Dear colleague,

A silicon atom of energy $E$ = 3 eV, sputtered into neon, loses on average 1.46 eV in its first collision and at most 2.92 eV, if the atoms are hard spheres and the gas is at rest. You asked how these figures respond when one condition is changed. I derive them first. Then I make six changes, each from this same starting point, and predict the sign and size of each effect before calculating it.

### The result to be varied

I assume classical, nonrelativistic, elastic collisions between two atoms at a time. The sputtered atom has mass $m$, speed $v$ and energy $E=mv^2/2$. The gas atom has mass $M$ and is at rest. Both are smooth hard spheres, which touch when their centres are a distance $d$ apart. The gas atoms are placed at random, so the point of impact is uniformly distributed over a disc of area $\pi d^2$.

Each element is given a single mass: $m$ = 28.085 amu for Si and $M$ = 20.180 amu for Ne. Energies refer to the frame of the chamber. The loss $\Delta E$ counts as positive when the silicon atom gives up energy, $f=\Delta E/E$ is the fractional loss, and angle brackets denote an average over collisions.

At impact parameter $b$, the line of centres at contact makes an angle $\psi$ with the incoming velocity, where $\sin\psi=b/d$. Smooth spheres exchange an impulse $J$ along this line. The energy lost by the silicon atom equals that gained by the gas atom:

$$\Delta E=vJ\cos\psi-\frac{J^2}{2m}=\frac{J^2}{2M}.$$

With the reduced mass $\mu=mM/(m+M)$, the nonzero solution is

$$J=2\mu v\cos\psi. \tag{1}$$

Inserting it into $J^2/2M$ and dividing by $E$ gives

$$f=\gamma\left(1-\frac{b^2}{d^2}\right),\qquad \gamma=\frac{4mM}{(m+M)^2}. \tag{2}$$

The probability of an impact parameter between $b$ and $b+\mathrm{d}b$ is $2b\,\mathrm{d}b/d^2$, so $b^2/d^2$ is uniform between 0 and 1. Since $f$ is linear in $b^2/d^2$, it is uniform between 0 and $\gamma$, and

$$f_{\max}=\gamma,\qquad \langle f\rangle=\frac{\gamma}{2}=\frac{2mM}{(m+M)^2}. \tag{3}$$

The dependence on the masses can be written through their mismatch $\delta$:

$$\gamma=1-\delta^2,\qquad \delta=\frac{m-M}{m+M}. \tag{4}$$

The mean fractional loss therefore takes its largest value, 1/2, for equal masses. For Si in Ne, $\delta$ = 0.164, $\gamma$ = 0.973 and $\langle f\rangle$ = 0.487, which give the two energies in my first sentence. Within these premises, no choice of gas can raise the mean loss by more than the fraction $1/\gamma-1$, or 2.76%.

### 1. You make the gas atoms slightly heavier

Replace the neon by the isotope $^{22}$Ne, of mass $M'$ = 21.991 amu, an increase of 8.97%.

*Reasoning.* Silicon is the heavier partner, so a somewhat heavier gas atom improves the match. The mean and the maximum must both rise, and by the same factor, since both are proportional to $\gamma$. The size follows from the logarithmic derivatives

$$\frac{\partial\ln\gamma}{\partial\ln M}=\delta,\qquad \frac{\partial^2\ln\gamma}{\partial(\ln M)^2}=-\frac{\gamma}{2}. \tag{5}$$

Here $\delta$ is less than 1/5, so less than a fifth of the relative mass change appears in the loss. With $x=\ln(M'/M)$, I expect $\ln\gamma$ to rise by about $\delta x$ = 0.0141. The second derivative is negative, so this estimate must be too high.

*Calculation.* Equation (2) gives $\gamma$ = 0.985, so $\ln\gamma$ rises by 0.01227. The expansion to second order, $\delta x-\gamma x^2/4$ with the starting values of $\delta$ and $\gamma$, gives 0.01228. The mean loss rises by 1.23% to 1.48 eV, and the maximum rises to 2.96 eV.

### 2. You change the process gas

Replace neon by argon, which nearly doubles $M$, or by helium, krypton or xenon.

*Reasoning.* The step to argon crosses the peak at $M=m$, so the slope at neon does not give its sign. Instead, note that $\delta=\tanh[\tfrac12\ln(m/M)]$. By Eq. (4), $\gamma$ is then an even function of $\ln(M/m)$ that falls as the magnitude of this logarithm grows. A gas atom heavier than silicon by some factor takes the same energy as one lighter by that factor.

Neon thus has a mirror mass $M^*=m^2/M$ = 39.1 amu. A gas raises the loss if its mass lies between $M$ and $M^*$, and lowers it if its mass lies outside that interval. Argon lies just above $M^*$, where the slope in Eq. (5) is $-\delta$. I therefore expect a small fall, of about $\delta\ln(M_{\mathrm{Ar}}/M^*)$ = 0.357%. Krypton, xenon and helium lie farther from the peak on the logarithmic scale, in that order, and should give successively smaller losses.

*Calculation.* Equation (3) gives the following values at 3 eV.

| Gas | $M$ (amu) | $\ln(M/m)$ | $\gamma$ | Maximum loss (eV) | Mean loss (eV) | Change from Ne (%) |
|---|---|---|---|---|---|---|
| He | 4.0026 | −1.95 | 0.437 | 1.31 | 0.655 | −55.1 |
| Ne | 20.180 | −0.331 | 0.973 | 2.92 | 1.46 | 0 |
| Ar | 39.948 | 0.352 | 0.970 | 2.91 | 1.45 | −0.368 |
| Kr | 83.798 | 1.09 | 0.752 | 2.26 | 1.13 | −22.7 |
| Xe | 131.29 | 1.54 | 0.581 | 1.74 | 0.871 | −40.3 |

The order is as predicted, and the change to argon has a smaller effect than the change of isotope.

The energy loss per collision, both maximum and mean, is plotted against $M$ on a logarithmic axis for silicon at $E$ = 3 eV, with the five gases marked on the curve of the mean. Both curves are symmetric about their peak at $M=m$. Neon and argon lie almost equally far from it on opposite sides and so take nearly the same energy, while krypton, xenon and helium lie successively lower on the flanks.

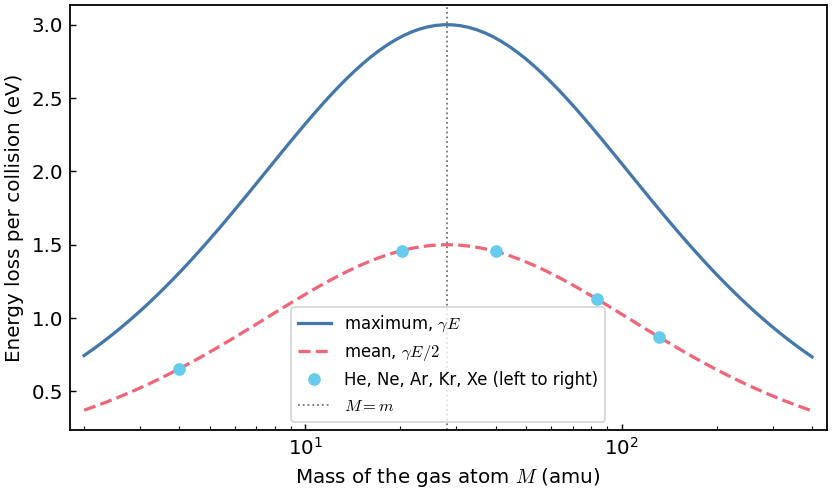

The mirror symmetry does not extend to momentum. Since $\cos^2\psi=1-b^2/d^2$ has the mean 1/2, Eq. (1) gives the mean loss of forward momentum as

$$\langle J\cos\psi\rangle=\mu v. \tag{6}$$

This is the fraction $M/(m+M)$ of the incoming momentum: 0.418 in neon and 0.587 in argon. Argon thus removes 40.4% more forward momentum per collision while taking slightly less energy.

### 3. You double the starting energy

*Reasoning.* Equation (2) contains no energy scale, so the distribution of $f$ stays the same, and the mean and maximum losses in eV both double. Each collision removes on average a little less than half of the energy. Undoing the doubling should therefore take a little more than one extra collision.

*Calculation.* At 6 eV the mean loss is 2.92 eV and the maximum is 5.84 eV. Successive collisions multiply the energy by independent factors $1-f$, each of mean $1-\gamma/2$. The mean energy after $N$ collisions is then

$$\langle E_N\rangle=E\left(1-\frac{\gamma}{2}\right)^N. \tag{7}$$

Treating $N$ as continuous, to interpolate between whole numbers, the mean energy reaches a chosen mark $E_{\mathrm{f}}$ at

$$N=\frac{\ln(E/E_{\mathrm{f}})}{-\ln(1-\gamma/2)}.$$

For $E_{\mathrm{f}}$ = 0.3 eV, this count rises from 3.45 to 4.49. The increase, $-\ln 2/\ln(1-\gamma/2)$ = 1.04, is independent of the mark.

### 4. You double the pressure

*Reasoning.* The gas density does not enter Eq. (2), so the mean and maximum losses per collision do not change. The number of collisions along a given path doubles. One path at the doubled pressure then acts like two such paths in succession at the original pressure, and the fraction of the mean energy that survives should be squared.

*Calculation.* For an ideal gas at pressure $p$ and temperature $T$, the number density is $n=p/k_BT$. In this step $T$ serves to fix the density, and the gas atoms are still taken to be at rest. The mean free path, $\lambda=1/(n\pi d^2)$, is independent of the speed of the silicon atom. The number of collisions along a length $s$, measured along the zigzag trajectory, therefore has a Poisson distribution of mean $s/\lambda$. Averaging Eq. (7) over it gives

$$\langle E(s)\rangle=E\,e^{-s/\lambda}\sum_{N=0}^{\infty}\frac{(s/\lambda)^N}{N!}\left(1-\frac{\gamma}{2}\right)^N=E\exp\left(-\frac{\gamma s}{2\lambda}\right). \tag{8}$$

Take $T$ = 300 K, $p$ = 0.5 Pa and $s$ = 5 cm, with an assumed contact distance $d$ = 0.3 nm. In this model, doubling the pressure shortens $\lambda$ from 2.93 cm to 1.46 cm. The surviving fraction falls from 0.436 to its square, 0.190, and the mean energy at the end of the path falls from 1.31 eV to 0.570 eV.

### 5. You let the gas atoms move

Give the gas atoms a Maxwell distribution of velocities $\mathbf u$ at 300 K, and keep the silicon velocity $\mathbf v$ fixed. The relative velocity is $\mathbf g=\mathbf v-\mathbf u$, and the centre of mass moves with $\mathbf V=(m\mathbf v+M\mathbf u)/(m+M)$.

The speed of the silicon atom in the centre-of-mass frame is unchanged by the collision. Its energy loss in the chamber is therefore the scalar product of $\mathbf V$ with the momentum it gives up. Apply Eq. (6) in the initial rest frame of the gas atom. The transverse components cancel over the disc, so the mean momentum given up is $\mu\mathbf g$. For a given $\mathbf u$, the loss averaged over the disc is

$$\mu\,\mathbf V\cdot\mathbf g=\frac{\gamma}{4}\left[mv^2-Mu^2+(M-m)\,\mathbf v\cdot\mathbf u\right]. \tag{9}$$

*Reasoning.* The first term reproduces Eq. (3). The second subtracts the energy of the gas atom, $\tfrac32k_BT$ on average, from $E$; by itself it would lower the mean loss by $3k_BT/2E$ = 1.29%. The third term contributes because collisions occur at a rate proportional to $|\mathbf g|$, which favours approaching gas atoms, for which $\mathbf v\cdot\mathbf u<0$. With $M<m$ this term is positive on average. Since the masses are close, I expect it to offset a part of the second term and leave a fall of about one per cent.

*Calculation.* Take $z$ along $\mathbf v$ and expand for gas speeds small compared with $v$. The collision weight is $|\mathbf g|/v=1-u_z/v+\dots$, and each Cartesian component of $\mathbf u$ has the variance $k_BT/M$. To first order in $T$, the weighted averages are $\langle Mu^2\rangle=3k_BT$ and $\langle\mathbf v\cdot\mathbf u\rangle=-k_BT/M$. Equation (9) then gives, to this order,

$$\langle\Delta E\rangle=\frac{\gamma}{2}\left[E-\left(2-\frac{m}{2M}\right)k_BT\right]. \tag{10}$$

For Si in Ne the mean loss falls by 16.4 meV, or 1.12%. Averaging Eq. (9) numerically over the Maxwell distribution, with the unexpanded weight $|\mathbf g|$, gives a fall of 16.5 meV. The thermal term in Eq. (10) doubles if you double the gas temperature. It changes sign at $m=4M$, so for silicon in helium, where $m>4M$, this first-order term raises the mean loss.

### 6. You give up the hard spheres

Return to a gas at rest, and let the scattering favour small deflections. In any elastic collision the relative velocity turns through some angle $\theta$ without changing its length. The impulse is then $J=2\mu v\sin(\theta/2)$, and $\Delta E=J^2/2M$ gives

$$f=\frac{\gamma}{2}(1-\cos\theta). \tag{11}$$

The uniform distribution of $f$ found for hard spheres is thus equivalent to a uniform distribution of $\cos\theta$, that is, to isotropic scattering in the centre-of-mass frame.

*Reasoning.* Moving probability towards small $\theta$ moves it towards small losses, so the mean must fall. By Eq. (11), its relative fall equals $\langle\cos\theta\rangle$. The maximum belongs to $\theta=\pi$ and stays at $\gamma E$ as long as backward scattering remains possible.

*Calculation.* As a model, give $\cos\theta$ the probability density $(1+\eta\cos\theta)/2$ between $-1$ and $1$, with an assumed $\eta$ = 0.6. Then $\langle\cos\theta\rangle=\eta/3$, and

$$\langle f\rangle=\frac{\gamma}{2}\left(1-\frac{\eta}{3}\right). \tag{12}$$

The mean loss in this model falls by 20% to 1.17 eV. The density at $\theta=\pi$ is positive because $\eta<1$, so the maximum remains 2.92 eV.

For a gas at rest, this lets you separate a change of masses from a change of the scattering law. The maximum fractional loss $\gamma$ depends on the mass ratio, whereas the ratio of mean to maximum, $(1-\langle\cos\theta\rangle)/2$, is fixed by the angular distribution. Changing the isotope, the gas, the energy or the pressure leaves that ratio at 1/2 for hard spheres; the forward bias of this model lowers it to 0.40.